**Subject: Mo contact length: draw 150 nm**

Hi,

For the Mo contacts on the In₂O₃ film, I'd draw 150 nm, assuming you can accept a resistance about 10% above the lowest that length alone can give. Follow the white curve from there to the right edge: all the remaining length buys only about 100 Ω.

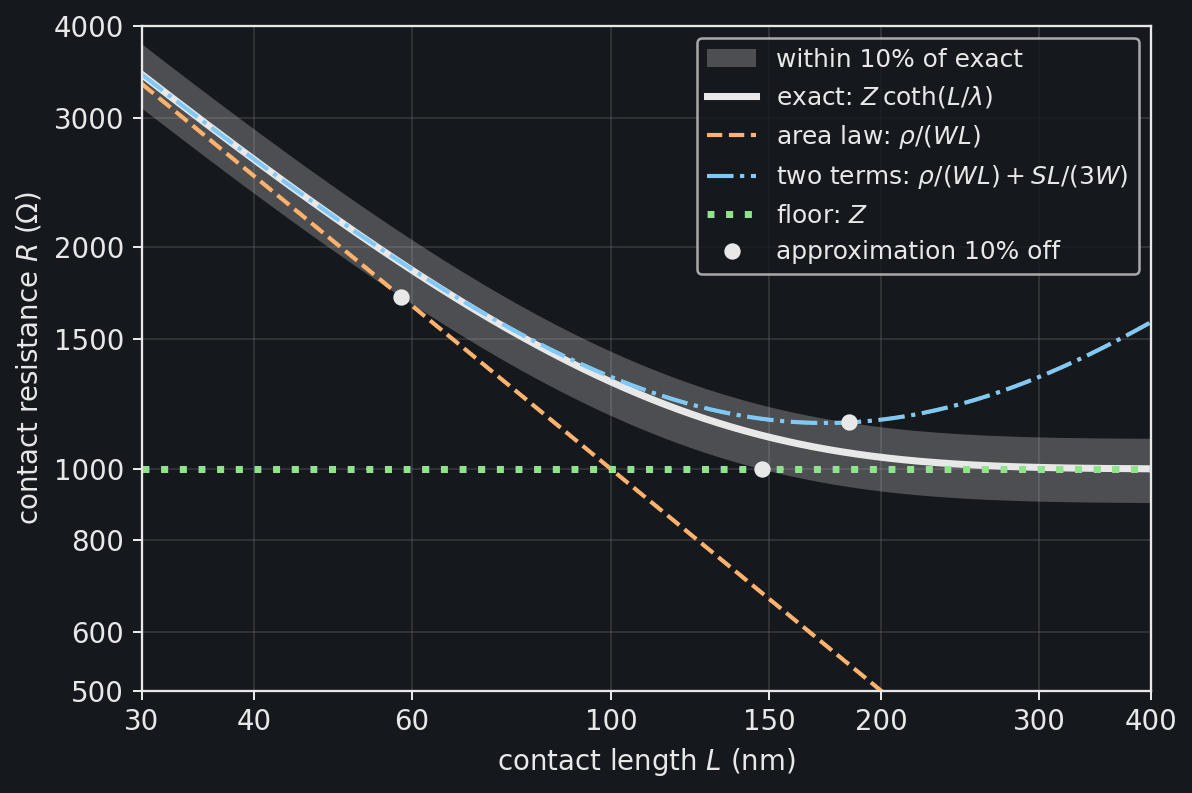

**Why not the blue minimum?**

The blue curve seems to offer an optimum near 170 nm, with longer contacts getting worse. Don't design to it: the white curve has no minimum and only flattens towards the green floor.

The blue formula makes the current leave the film evenly along the whole contact. In a long contact, that forces current through film it would really avoid by entering the metal near the front edge. At 400 nm this costs nearly 600 Ω that the real contact doesn't have.

The error always has the same sign. For a given total current, the true flow dissipates the least power, so any imposed pattern can only overestimate the resistance. That's why blue never dips below white. Orange errs the other way because it leaves out the film's resistance under the metal.

**When to change the 150 nm**

The curves come from a linear transmission-line model with rough typical inputs: sheet resistance $S=10^4\ \Omega$ per square, contact resistivity $\rho=10^{-6}\ \Omega\,\mathrm{cm}^2$ and width $W=1$ µm. The length scale is $\lambda=\sqrt{\rho/S}$, which you can read off where orange crosses green: 100 nm. So the rule to keep is $L\approx1.5\lambda$.

Interface preparation can easily shift $\rho$ by more than a factor of two. If yours turns out twice as large, $\lambda$ becomes 141 nm and the same rule gives about 210 nm. If you have a measured $\rho$ and $S$, use those before fixing the mask.

Best wishes